\section*{Resonance energy of an on-top adsorbate orbital on graphene}

A methyl radical released from an alkyl precursor brings one singly occupied orbital to the graphene surface. When the radical sits on top of a carbon atom, this orbital mixes with the $\pi$ states of the sheet. Its level shifts and acquires a width. Both follow from one function, the self-energy, which is derived here in closed form.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item Energies are measured from the Dirac point. Electrons of one spin are treated, without electron repulsion.
\item The adsorbate orbital $|a\rangle$ has energy $e_0$ and is orthogonal to the graphene states. It couples to the $\pi$ orbital $|0\rangle$ of one carbon atom through a matrix element $V$, which a choice of phase makes real and positive.
\item The bare sheet has eigenstates $|k\rangle$ with energies $\varepsilon_k$. Its local density of states on the carbon atom, per spin, is modelled as
\begin{equation}
\rho(\varepsilon)=\sum_k|\langle k|0\rangle|^2\,\delta(\varepsilon-\varepsilon_k)=
\begin{cases}|\varepsilon|/D^2, & |\varepsilon|<D,\\ 0, & |\varepsilon|>D.\end{cases}
\end{equation}
\end{enumerate}

The prefactor gives one state per carbon orbital:
\begin{equation}
\int_{-D}^{D}\frac{|\varepsilon|}{D^2}\,d\varepsilon=\frac{2}{D^2}\,\frac{D^2}{2}=1 .
\end{equation}

The Hamiltonian is
\begin{equation}
H=e_0|a\rangle\langle a|+\sum_k\varepsilon_k|k\rangle\langle k|+V\big(|a\rangle\langle 0|+|0\rangle\langle a|\big).
\end{equation}

\subsection*{2. Green function of the orbital}

Let $G(z)=(z-H)^{-1}$ with $\mathrm{Im}\,z>0$. Taking the elements of $(z-H)G=1$ between $\langle a|$ and $|a\rangle$, and between $\langle k|$ and $|a\rangle$, gives
\begin{align}
(z-e_0)\,G_{aa}-V\sum_k\langle 0|k\rangle G_{ka}&=1,\\
(z-\varepsilon_k)\,G_{ka}-V\langle k|0\rangle G_{aa}&=0 .
\end{align}
The second line yields $G_{ka}=V\langle k|0\rangle G_{aa}/(z-\varepsilon_k)$. Inserting this in the first line gives
\begin{equation}
G_{aa}(z)=\frac{1}{z-e_0-\Sigma(z)},\qquad
\Sigma(z)=V^2\int_{-D}^{D}\frac{\rho(\varepsilon)}{z-\varepsilon}\,d\varepsilon .
\end{equation}

\subsection*{3. Self-energy in closed form}

Since $\rho$ is even, the contributions of $\varepsilon$ and $-\varepsilon$ can be paired:
\begin{equation}
\Sigma(z)=\frac{V^2}{D^2}\int_0^D\varepsilon\left[\frac{1}{z-\varepsilon}+\frac{1}{z+\varepsilon}\right]d\varepsilon
=\frac{V^2}{D^2}\int_0^D\frac{2z\varepsilon}{z^2-\varepsilon^2}\,d\varepsilon .
\end{equation}
The integrand is the derivative of $-z\ln(1-\varepsilon^2/z^2)$ with respect to $\varepsilon$. As $\varepsilon$ runs from 0 to $D$, the argument of the logarithm moves on a straight line that starts at 1. This line does not meet the negative real axis when $\mathrm{Im}\,z>0$, so the principal logarithm applies throughout:
\begin{equation}
\Sigma(z)=-\frac{V^2}{D^2}\,z\,\ln\!\left(1-\frac{D^2}{z^2}\right).
\end{equation}

Now let $z$ approach a real energy $E$ from above, with $0<|E|<D$. The argument tends to the negative number $1-D^2/E^2$. Its vanishing imaginary part has the sign of $E$, so the logarithm tends to $\ln(D^2/E^2-1)+i\pi\,\mathrm{sgn}E$. Writing $\Sigma=\Lambda-i\Delta$,
\begin{equation}
\Lambda(E)=-\frac{V^2}{D^2}\,E\,\ln\!\left(\frac{D^2}{E^2}-1\right),\qquad
\Delta(E)=\frac{\pi V^2|E|}{D^2}.
\end{equation}

\subsection*{4. Resonance condition}

The density of states projected on the adsorbate orbital is
\begin{equation}
A(E)=-\frac1\pi\,\mathrm{Im}\,G_{aa}(E+i0)=\frac1\pi\,\frac{\Delta(E)}{[E-e_0-\Lambda(E)]^2+\Delta(E)^2}.
\end{equation}
The resonance energy $E_r$ is defined as the energy at which the square bracket vanishes with positive slope. Inserting $\Lambda$ gives
\begin{equation}
\boxed{\;E_r\left[1+\frac{V^2}{D^2}\ln\!\left(\frac{D^2}{E_r^2}-1\right)\right]=e_0\;}
\end{equation}

\subsection*{5. Selecting the root}

With $x=E/D$, $x_0=e_0/D$ and $g=V^2/D^2$, the condition reads $f(x)=x_0$, where
\begin{equation}
f(x)=x\,[1+g\,L(x)],\qquad L(x)=\ln\!\left(\frac{1}{x^2}-1\right).
\end{equation}
The function $f$ is odd, so reversing the sign of $e_0$ reverses the sign of $E_r$. We take $0<|e_0|<D/\sqrt2$ and, by this symmetry, treat $0<x_0<1/\sqrt2$. For $0<x<1$,
\begin{align}
f'(x)&=1+g\left[L(x)-\frac{2}{1-x^2}\right],\\
f''(x)&=-\frac{2g\,(1+x^2)}{x\,(1-x^2)^2}<0 ,
\end{align}
so $f$ is concave. Moreover $f\to0$ as $x\to0$, and $f(1/\sqrt2)=1/\sqrt2$ because $L$ vanishes there. A concave function that starts below $x_0$ and ends above it crosses $x_0$ once, with positive slope. There is therefore one root $x_r$ between 0 and $1/\sqrt2$, and it has $f'(x_r)>0$.

Further roots inside the band lie at $|x|>1/\sqrt2$, where $f'<0$. The reason for rejecting them appears when the denominator of $G_{aa}$ is replaced by its tangent form $f'(x_r)(E-E_r)+i\Delta(E_r)$. This form vanishes at
\begin{equation}
E=E_r-\frac{i\,\Delta(E_r)}{f'(x_r)} .
\end{equation}
A negative slope would place the pole in the upper half-plane, where $G_{aa}$ is analytic because $H$ is Hermitian. Such a root does not describe a decaying level.

\subsection*{6. Strong coupling pulls the level to the Dirac point}

On $0<x<1/\sqrt2$ the logarithm $L$ is positive, so $x_r=x_0/(1+gL)<x_0$. Differentiating $f(x_r)=x_0$ with respect to $g$ at fixed $x_0$ gives
\begin{equation}
\frac{dx_r}{dg}=-\frac{x_r\,L(x_r)}{f'(x_r)}<0 .
\end{equation}
The level thus moves steadily towards the Dirac point as $V$ grows. Its limit for $g\to\infty$ is zero: if $x_r$ stayed above some positive value, $x_r\,gL(x_r)$ would grow without bound while $x_0$ is fixed.

The physical origin is level repulsion. A level at $E>0$ is pushed down by the states above it and up by those below it. For $E<D/\sqrt2$ the downward push wins, as the sign of $\Lambda$ shows.

\subsection*{7. Two half-widths}

The quantity $\Delta(E_r)=\pi V^2|E_r|/D^2$ is the unrenormalised half-width. The tangent form, with $\Delta$ held at its value at $E_r$, turns $A(E)$ into a Lorentzian whose half-width at half maximum is
\begin{equation}
\Gamma=\frac{\Delta(E_r)}{f'(x_r)},\qquad
\frac{\Gamma}{|E_r|}=\frac{\pi}{1/g+L(x_r)-2/(1-x_r^2)} .
\end{equation}
As $g\to\infty$, $x_r\to0$ and $L\to\infty$, so the ratio $\Gamma/|E_r|$ tends to zero. The resonance condition also gives $g\,x_r=(x_0-x_r)/L(x_r)$, hence
\begin{equation}
\Delta(E_r)=\frac{\pi\,(|e_0|-|E_r|)}{L(x_r)} .
\end{equation}
The unrenormalised half-width therefore vanishes in both limits, $g\to0$ and $g\to\infty$.

\subsection*{8. States outside the band}

For $|E|>D$ the self-energy is real and
\begin{equation}
f(x)=x\left[1+g\ln\!\left(1-\frac1{x^2}\right)\right],\qquad
f'(x)=1+g\left[\ln\!\left(1-\frac1{x^2}\right)+\frac{2}{x^2-1}\right].
\end{equation}
The inequality $\ln(1-u)\ge-u/(1-u)$ with $u=1/x^2$ shows that $f'>1$. For $x>1$, $f$ rises from $-\infty$ to $+\infty$, so there is one bound state above the band. By oddness there is one below it. Near such a pole the denominator of $G_{aa}$ is $f'(x_b)(z-E_b)$, so the bound state carries the weight $1/f'(x_b)$ of the adsorbate orbital. Because $|a\rangle$ is normalised, the weights of the two bound states and the integral of $A$ over the band add up to 1.

\subsection*{9. Illustration: methyl radical on graphene}

The methyl orbital is given an assumed energy $e_0=-1$ eV, and the sheet an assumed cutoff $D=7$ eV. Three assumed couplings $V$ show the trend. The results belong to this model. Since $e_0<0$, the equation is solved for $|e_0|$ and the sign of the root is reversed.

\begin{center}
\begin{tabular}{ccccc}
\hline
$V$ (eV) & $V^2/D^2$ & $E_r$ (eV) & $\Delta(E_r)$ (eV) & $\Gamma$ (eV)\\
\hline
2 & 0.0816 & −0.731 & 0.187 & 0.156\\
4 & 0.327 & −0.335 & 0.344 & 0.148\\
8 & 1.31 & −0.0786 & 0.322 & 0.0319\\
\hline
\end{tabular}
\end{center}

For the middle row, the logarithm is $L(x_r)=6.08$ and the bracket in the resonance condition is 2.98. Dividing $e_0$ by this bracket returns $E_r=-0.335$ eV.

The level approaches the Dirac point from row to row. The unrenormalised half-width is smaller in the last row than in the middle one, because the fall of $|E_r|$ outweighs the growth of $V^2$.

The plot below shows the distance $|E_r|$ of the resonance from the Dirac point and the two half-widths as functions of $V$, with $e_0=-1$ eV and $D=7$ eV held fixed. While $|E_r|$ falls steadily, both half-widths rise from zero, pass through a maximum and decrease again. The maximum of $\Gamma$ is lower and lies at a smaller coupling than that of $\Delta(E_r)$.

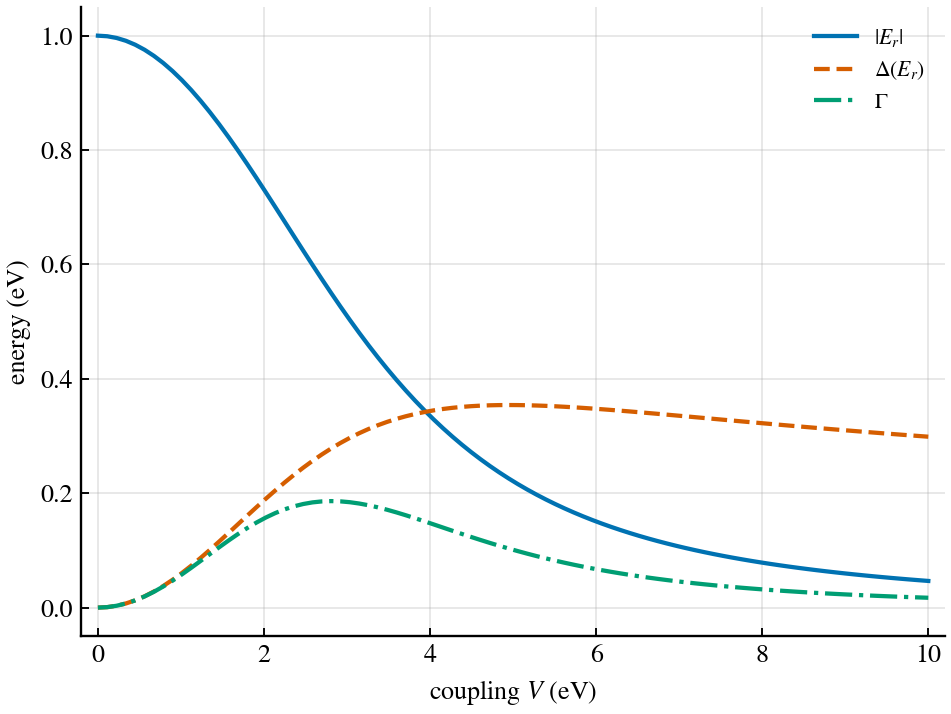

At the largest coupling the bound states lie at −9.92 eV and 9.26 eV, with weights 0.372 and 0.296. Together they hold more than half of the methyl orbital. The band, including the resonance near the Dirac point, keeps the remaining 0.332.